# Charge of a core state outside the muffin-tin sphere

**Question.** In an augmented-plane-wave partition of a crystal, a nucleus lies at the centre of a sphere of radius $R$. A core state with energy $E_c$, angular momentum $l$ and radial function $u_c(r)$ is bound in a spherical potential $V(r)$. The charge per core electron beyond $R$ is to be estimated as

$$Q\approx\frac{R^2u_c(R)^2}{2\kappa},\qquad \kappa^2=2\,[V(R)-E_c]+\frac{l(l+1)}{R^2}.$$

(a) Derive this estimate with a bound on its error, and find $Q$ in closed form for a hydrogenic 1s state.

(b) Derive both results again by a different method.

(c) State what each route assumes.

(d) Apply the results to a model of the Fe 3s shell under static compression.

## Conventions

Hartree atomic units are used, so lengths are in bohr, and charge is counted in electrons. The state is $u_c(r)Y_{lm}$, with $Y_{lm}$ normalised on the unit sphere, $u_c$ real and $\int_0^\infty u_c^2r^2\,dr=1$. It obeys the non-relativistic Schrödinger equation in a local potential $V(r)$ that is defined both inside and outside the sphere. A prime denotes $d/dr$.

With $P=ru_c$ the radial equation is

$$P''=w(r)\,P,\qquad w(r)=2\,[V(r)-E_c]+\frac{l(l+1)}{r^2}. \tag{1}$$

The charge per electron beyond a radius $r$ is

$$Q(r)=\int_r^\infty P(t)^2\,dt, \tag{2}$$

and $Q$ without an argument means $Q(R)$. The sphere surface is taken to lie in the classically forbidden region, so that $w(R)=\kappa^2$ with $\kappa>0$. Write $s=r-R$ and $P_R=Ru_c(R)$, and choose the overall sign so that $P_R\ge0$.

Each route limits the growth of $w$ outside the sphere by a constant $g\ge0$, which has the dimension of $w'$. Define

$$Q_0=\frac{P_R^2}{2\kappa}=\frac{R^2u_c(R)^2}{2\kappa},\qquad \varepsilon=\frac{g}{2\kappa^3}. \tag{3}$$

A slope $g$ raises $w$ by $g/(2\kappa)$ over the length $1/(2\kappa)$. The pure number $\varepsilon$ is this rise divided by $\kappa^2$.

## (a) First derivation: comparison functions

The method is to enclose the tail of $P$ between two explicit functions and to integrate their squares.

**Premise A.** The function $w$ is continuous, $P\to0$ as $r\to\infty$, and

$$\kappa^2\le w(r)\le\kappa^2+gs\qquad(r\ge R). \tag{4}$$

### Step 1. A maximum principle

Let $w>0$, and let $y$ satisfy

$$y''\ge wy\quad(r\ge R),\qquad y(R)=0,\qquad y(\infty)=0.$$

Then $y\le0$ for all $r\ge R$. To prove this, suppose that $y$ is positive somewhere. Since it vanishes at both ends, it has a positive maximum at an interior point, where $y''\le0$. At that same point $y''\ge wy>0$, which is a contradiction.

### Step 2. A function above the tail

Take $f=P_Re^{-\kappa s}$, which satisfies $f''=\kappa^2f$ and $f(R)=P_R$. The difference $y=P-f$ vanishes at $R$ and at infinity, and

$$y''=wP-\kappa^2f=wy+(w-\kappa^2)f\ge wy$$

by the left inequality of (4). Step 1 gives $P\le f$.

### Step 3. A function below the tail

Take a function whose decay rate grows linearly with distance:

$$h=P_R\exp\left[-(\kappa+a)s-\tfrac12bs^2\right].$$

Its decay rate is $q=-h'/h=\kappa+a+bs$, and therefore

$$\frac{h''}{h}=q^2-q'=\kappa^2+(2\kappa a-b)+2\kappa bs+(a+bs)^2.$$

Choose $b=g/(2\kappa)$, so that the third term equals $gs$. Choose $a=b/(2\kappa)=g/(4\kappa^2)$, so that the second term vanishes. Then

$$h''=\left[\kappa^2+gs+(a+bs)^2\right]h\ge wh$$

by the right inequality of (4). The difference $y=h-P$ vanishes at both ends and obeys $y''\ge wy$. Step 1 gives $h\le P$, and together with Step 2,

$$0\le h(r)\le P(r)\le f(r)\qquad(r\ge R). \tag{5}$$

### Step 4. Integration

All three functions in (5) are non-negative, so their squares are ordered in the same way. The upper function gives

$$Q\le P_R^2\int_0^\infty e^{-2\kappa s}\,ds=\frac{P_R^2}{2\kappa}=Q_0.$$

For the lower function use $e^{-z}\ge1-z$ with $z=2as+bs^2$:

$$h^2\ge P_R^2\,e^{-2\kappa s}\left(1-\frac{gs}{2\kappa^2}-\frac{gs^2}{2\kappa}\right).$$

The integrals of $s\,e^{-2\kappa s}$ and $s^2e^{-2\kappa s}$ from zero to infinity are $1/(4\kappa^2)$ and $1/(4\kappa^3)$. Hence

$$Q\ge P_R^2\left(\frac1{2\kappa}-\frac{g}{8\kappa^4}-\frac{g}{8\kappa^4}\right)=Q_0\,(1-\varepsilon).$$

The first route ends in

$$\boxed{\,Q_0\,(1-\varepsilon)\le Q\le Q_0\,} \tag{6}$$

The estimate $Q_0$ is thus an upper bound, and it exceeds $Q$ by at most $\varepsilon Q_0$.

### Step 5. The hydrogenic 1s state by direct integration

For $V=-Z/r$, $l=0$ and $E_c=-Z^2/2$, equation (1) has $w=Z^2-2Z/r$. Its normalised solution is $P=2Z^{3/2}re^{-Zr}$. Differentiating $\int_R^\infty e^{-\beta r}dr=e^{-\beta R}/\beta$ twice with respect to $\beta$ gives

$$\int_R^\infty r^2e^{-\beta r}\,dr=e^{-\beta R}\left(\frac{R^2}{\beta}+\frac{2R}{\beta^2}+\frac{2}{\beta^3}\right).$$

Set $\beta=2Z$ and multiply by $4Z^3$:

$$\boxed{\,Q_{1s}=e^{-2ZR}\left(1+2ZR+2Z^2R^2\right)\,} \tag{7}$$

No approximation enters (7), and it holds for every $R\ge0$.

## (b) Second derivation: virial identities for the exterior

The method is to turn the radial equation into relations between integrals over the exterior. It constructs no comparison function and uses no result of part (a). Integrals without limits run over $r$ from $R$ to infinity.

**Premise B.** The function $w$ is continuously differentiable, $P$ and $P'$ fall faster than every power of $1/r$, and

$$0\le w'(r)\le g\qquad(r\ge R). \tag{8}$$

Since $w$ then grows at most linearly, all the boundary terms at infinity that occur below vanish.

### Step 1. A first integral

Define $D=P'^2-wP^2$. By (1),

$$D'=2P'P''-2wPP'-w'P^2=-w'P^2. \tag{9}$$

Integration inwards from infinity gives $D(r)=\int_r^\infty w'P^2\,dt\ge0$. Premise (8) also implies $w\ge\kappa^2$, so

$$P'^2\ge wP^2\ge\kappa^2P^2\qquad(r\ge R).$$

### Step 2. The upper bound

Equation (1) gives $(PP')'=P'^2+wP^2\ge0$. The product $PP'$ therefore rises towards its limit of zero and cannot be positive. Combining this sign with Step 1,

$$-\tfrac12\,(P^2)'=|P|\,|P'|\ge\kappa P^2.$$

Integrate from any $r\ge R$ to infinity:

$$Q(r)\le\frac{P(r)^2}{2\kappa}. \tag{10}$$

At $r=R$ this reads $Q\le Q_0$.

### Step 3. The first moment of the leaked charge

Since $Q'(r)=-P^2$, an integration by parts followed by (10) gives

$$\int sP^2\,dr=\int Q(r)\,dr\le\frac1{2\kappa}\int P^2\,dr=\frac{Q}{2\kappa}. \tag{11}$$

The mean distance of the leaked charge from the sphere surface is thus at most $1/(2\kappa)$.

### Step 4. The virial identity

By (9), $(sD)'=D-sw'P^2$. The product $sD$ vanishes at $r=R$ and at infinity, so $\int D\,dr=\int sw'P^2\,dr$. Written out, this is

$$\int P'^2\,dr=\int\left(w+sw'\right)P^2\,dr. \tag{12}$$

### Step 5. Completing the square

Introduce the non-negative integral $S=\int(P'+\kappa P)^2\,dr$. Its cross term is $\kappa\int(P^2)'\,dr=-\kappa P_R^2$, so

$$S=\int P'^2\,dr+\kappa^2Q-\kappa P_R^2.$$

Eliminate $\int P'^2\,dr$ with (12), and define

$$T=\int\left(w-\kappa^2+sw'\right)P^2\,dr.$$

Then $S=T+2\kappa^2Q-\kappa P_R^2$. Solving for the charge gives the identity

$$Q=Q_0+\frac{S-T}{2\kappa^2}. \tag{13}$$

By (8), both $w-\kappa^2$ and $sw'$ are at most $gs$. With (11),

$$T\le2g\int sP^2\,dr\le\frac{gQ}{\kappa}=2\kappa^2\varepsilon\,Q.$$

Inserting this and $S\ge0$ in (13) yields $Q\ge Q_0-\varepsilon Q$. The second route ends in

$$\boxed{\,\frac{Q_0}{1+\varepsilon}\le Q\le Q_0\,} \tag{14}$$

### Step 6. The hydrogenic 1s state by a moment recursion

Write the 1s function as $P=Cre^{-Zr}$, with $C$ still undetermined. It obeys $P'=(1/r-Z)P$, and hence

$$(r^kP^2)'=\left[(k+2)\,r^{k-1}-2Zr^k\right]P^2.$$

Integration over the exterior gives a recursion for the moments $M_k=\int r^kP^2\,dr$:

$$2ZM_k=R^kP_R^2+(k+2)\,M_{k-1}.$$

The recursion terminates at $k=-2$, where its last term drops out. Working upwards,

$$M_{-2}=\frac{P_R^2}{2ZR^2},\qquad M_{-1}=\frac{P_R^2}{2Z}\left(\frac1R+\frac1{2ZR^2}\right),$$

$$Q=M_0=\frac{P_R^2}{2Z}\left(1+\frac1{ZR}+\frac1{2Z^2R^2}\right).$$

With $P_R^2=C^2R^2e^{-2ZR}$ this becomes

$$Q=\frac{C^2}{4Z^3}\,e^{-2ZR}\left(1+2ZR+2Z^2R^2\right).$$

Normalisation requires $Q\to1$ as $R\to0$. This fixes $C^2=4Z^3$ and reproduces (7).

## (c) What each route assumes

**Shared premises.** Both routes treat one non-relativistic electron in a local spherical potential, normalised over all space. Both take the solution that decays at infinity, and both need $w(R)>0$. The potential inside the sphere enters through the two numbers $E_c$ and $u_c(R)$. The bounds refer to the exterior potential in which the core state was solved, so (4) or (8) must be checked for that potential.

| | Route (a) | Route (b) |
|---|---|---|
| Tool | maximum principle | first integral and virial identity |
| Regularity of $w$ | continuous | continuously differentiable |
| Behaviour at infinity | $P\to0$ | boundary terms vanish |
| Premise for $Q\le Q_0$ | $w\ge\kappa^2$ | $w'\ge0$ |
| Further premise for the lower bound | $w\le\kappa^2+gs$ | $w'\le g$ |
| Lower bound | $Q_0(1-\varepsilon)$ | $Q_0/(1+\varepsilon)$ |
| Additional result | pointwise bounds (5) | moment bound (11) |

**Strength of the premises.** Integrating (8) gives (4), so route (b) assumes more about the potential. A function $w$ that rises and falls within the limits (4) is covered by route (a) and violates (8). For the same $g$, route (b) gives the tighter lower bound, because $(1-\varepsilon)(1+\varepsilon)\le1$. Its bound also stays positive for $\varepsilon\ge1$, where the lower bound in (6) carries no information. On either route $Q/Q_0\to1$ as $\varepsilon\to0$.

**Direction of the error.** If instead $0<w\le\kappa^2$ outside the sphere, the maximum principle applies to $y=f-P$, because $y''=wy+(\kappa^2-w)f\ge wy$. It gives $P\ge f$ and hence $Q\ge Q_0$. A constant exterior potential above $E_c$ with $l\ge1$ is such a case, since the centrifugal term then makes $w$ decrease. For a constant exterior potential and $l=0$ one may take $g=0$, and $Q=Q_0$.

**Check on the 1s state.** Formula (7) needs neither (4) nor (8), so it tests the estimate. Put $x=ZR$. The condition $w(R)>0$ means $x>2$. The slope $w'=2Z/r^2$ is positive and largest at $R$, so $g=2Z/R^2$. Then

$$\kappa=Z\sqrt{1-\frac2x},\qquad Q_0=\frac{2x^2e^{-2x}}{\sqrt{1-2/x}},\qquad \varepsilon=\frac1{x^2\,(1-2/x)^{3/2}},$$

$$\frac{Q_{1s}}{Q_0}=\left(1+\frac1x+\frac1{2x^2}\right)\sqrt{1-\frac2x}=1-\frac1{x^2}+O(x^{-3}).$$

At large $x$ the relative error therefore equals $\varepsilon$ to leading order, so the coefficient of $\varepsilon$ in (6) and (14) cannot be reduced. At $x=$ 5 the ratio is 0.945, above the lower bounds 0.914 of route (a) and 0.921 of route (b). As $x$ falls to the turning point $x=2$, both $Q_0$ and $\varepsilon$ diverge, while $Q_{1s}$ tends to $13e^{-4}$.

## (d) A model of the Fe 3s shell under static compression

### The state

Represent the shell by the hydrogenic 3s state of $V=V_0-Z_*/r$, with an assumed effective charge $Z_*=$ 14. The energy is $E_c=V_0-Z_*^2/18$, so the constant $V_0$ cancels from $w$. Compression is assumed to leave $Z_*$ unchanged, and a shift of $V_0$ has no effect on the tail. All results below belong to this model.

With $\rho=2Z_*r/3$,

$$P^2=\frac{Z_*}{108}\,\rho^2\left(\rho^2-6\rho+6\right)^2e^{-\rho},\qquad w=\frac{Z_*^2}{9}\left(1-\frac{12}{\rho}\right).$$

The turning point is at $\rho=12$, or $r=$ 1.29 bohr. For any larger $R$, premises A and B both hold with $g=2Z_*/R^2$. From here on $\rho$ denotes $2Z_*R/3$. Equation (3) gives

$$\kappa=\frac{Z_*}{3}\sqrt{1-\frac{12}{\rho}},\qquad \varepsilon=\frac{12}{\rho^2\,(1-12/\rho)^{3/2}},$$

$$Q_0=\frac{\rho^2\left(\rho^2-6\rho+6\right)^2e^{-\rho}}{72\sqrt{1-12/\rho}}. \tag{15}$$

Repeated integration by parts in (2) gives the closed form against which (15) is checked:

$$Q=\frac{e^{-\rho}}{72}\left(\rho^6-6\rho^5+18\rho^4+36\rho^2+72\rho+72\right). \tag{16}$$

### The compression

The sphere has an assumed radius $R_0=$ 2.2 bohr at zero pressure. The model keeps its crystal structure at every pressure $p$, and $R$ scales as the cube root of the cell volume. The bulk modulus is taken as $B=B_0+B_1p$, with an assumed slope $B_1=$ 5. For $B_0$ we use 173 GPa, the compiled value for body-centred cubic Fe at 4 K (Sha 2006). Then

$$\frac{d\ln R}{dp}=-\frac1{3B},\qquad R=R_0\left(1+\frac{B_1p}{B_0}\right)^{-1/(3B_1)}. \tag{17}$$

Equations (15) to (17) give the following charges per electron.

| $p$ (GPa) | $R$ (bohr) | $\kappa$ (1/bohr) | $\varepsilon$ | $Q_0/(1+\varepsilon)$ | $Q$ from (16) | $Q_0$ |
|---|---|---|---|---|---|---|
| 0 | 2.200 | 3.01 | 0.106 | 9.20 × 10⁻⁴ | 9.45 × 10⁻⁴ | 0.00102 |
| 10 | 2.163 | 2.97 | 0.114 | 0.00116 | 0.00120 | 0.00130 |
| 50 | 2.073 | 2.88 | 0.137 | 0.00205 | 0.00213 | 0.00234 |
| 100 | 2.010 | 2.80 | 0.158 | 0.00303 | 0.00316 | 0.00350 |

In every row the sphere surface lies beyond the turning point, and $Q$ lies within the bounds (14), hence also within (6). The estimate exceeds $Q$ by 7.7 per cent at zero pressure and by 11 per cent at 100 GPa. Over this range the leakage grows by a factor of 3.35. For the doubly occupied shell it rises from 0.00189 to 0.00633 electron.

### The rate of growth

The model's radial function does not change with pressure, so (2) gives $dQ/dR=-P_R^2=-2\kappa Q_0$. With (17),

$$\frac{d\ln Q}{dp}=\frac{2\kappa R}{3B}\,\frac{Q_0}{Q}.$$

By (14) the last factor lies between 1 and $1+\varepsilon$. At zero pressure the logarithmic rate is therefore between 0.0255 and 0.0282 per GPa. The closed form (16) gives 0.0275 per GPa.

### The pressure at which a tolerance is reached

Let the shell be allowed to lose 0.004 electron from the sphere. Setting $2Q$ equal to this tolerance fixes $R$, and inverting (17) gives

$$p=\frac{B_0}{B_1}\left[\left(\frac{R_0}{R}\right)^{3B_1}-1\right].$$

Because $Q$ increases with pressure, the upper bound $Q_0$ reaches the tolerance first, at 36.6 GPa, and the lower bound $Q_0/(1+\varepsilon)$ reaches it last, at 47.4 GPa. The closed form (16) places the crossing of the model between them, at 44.0 GPa.

The closed form (16) is compared with the two bounds (14) in the figure, which shows the charge $2Q$ that the shell loses from the sphere against pressure, for $Z_*=$ 14, $R_0=$ 2.2 bohr, $B_0=$ 173 GPa and $B_1=$ 5. The closed form stays between the bounds and nearer the lower one, and the gap between the bounds widens under compression. The horizontal line at the tolerance of 0.004 electron cuts the bounds at 36.6 and 47.4 GPa, on either side of the marked crossing of the model.

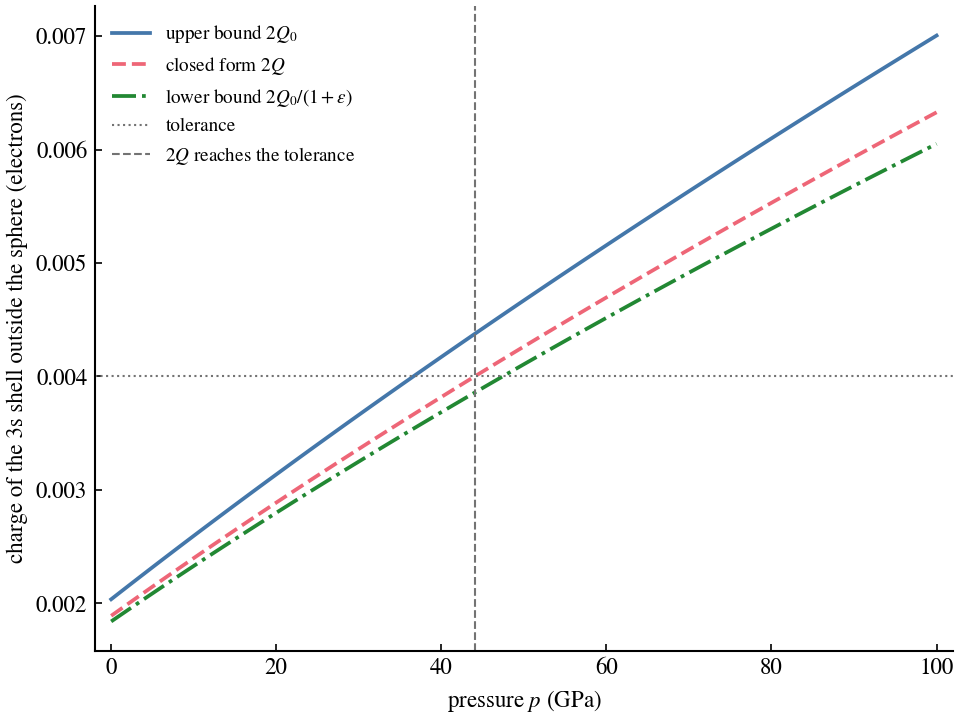

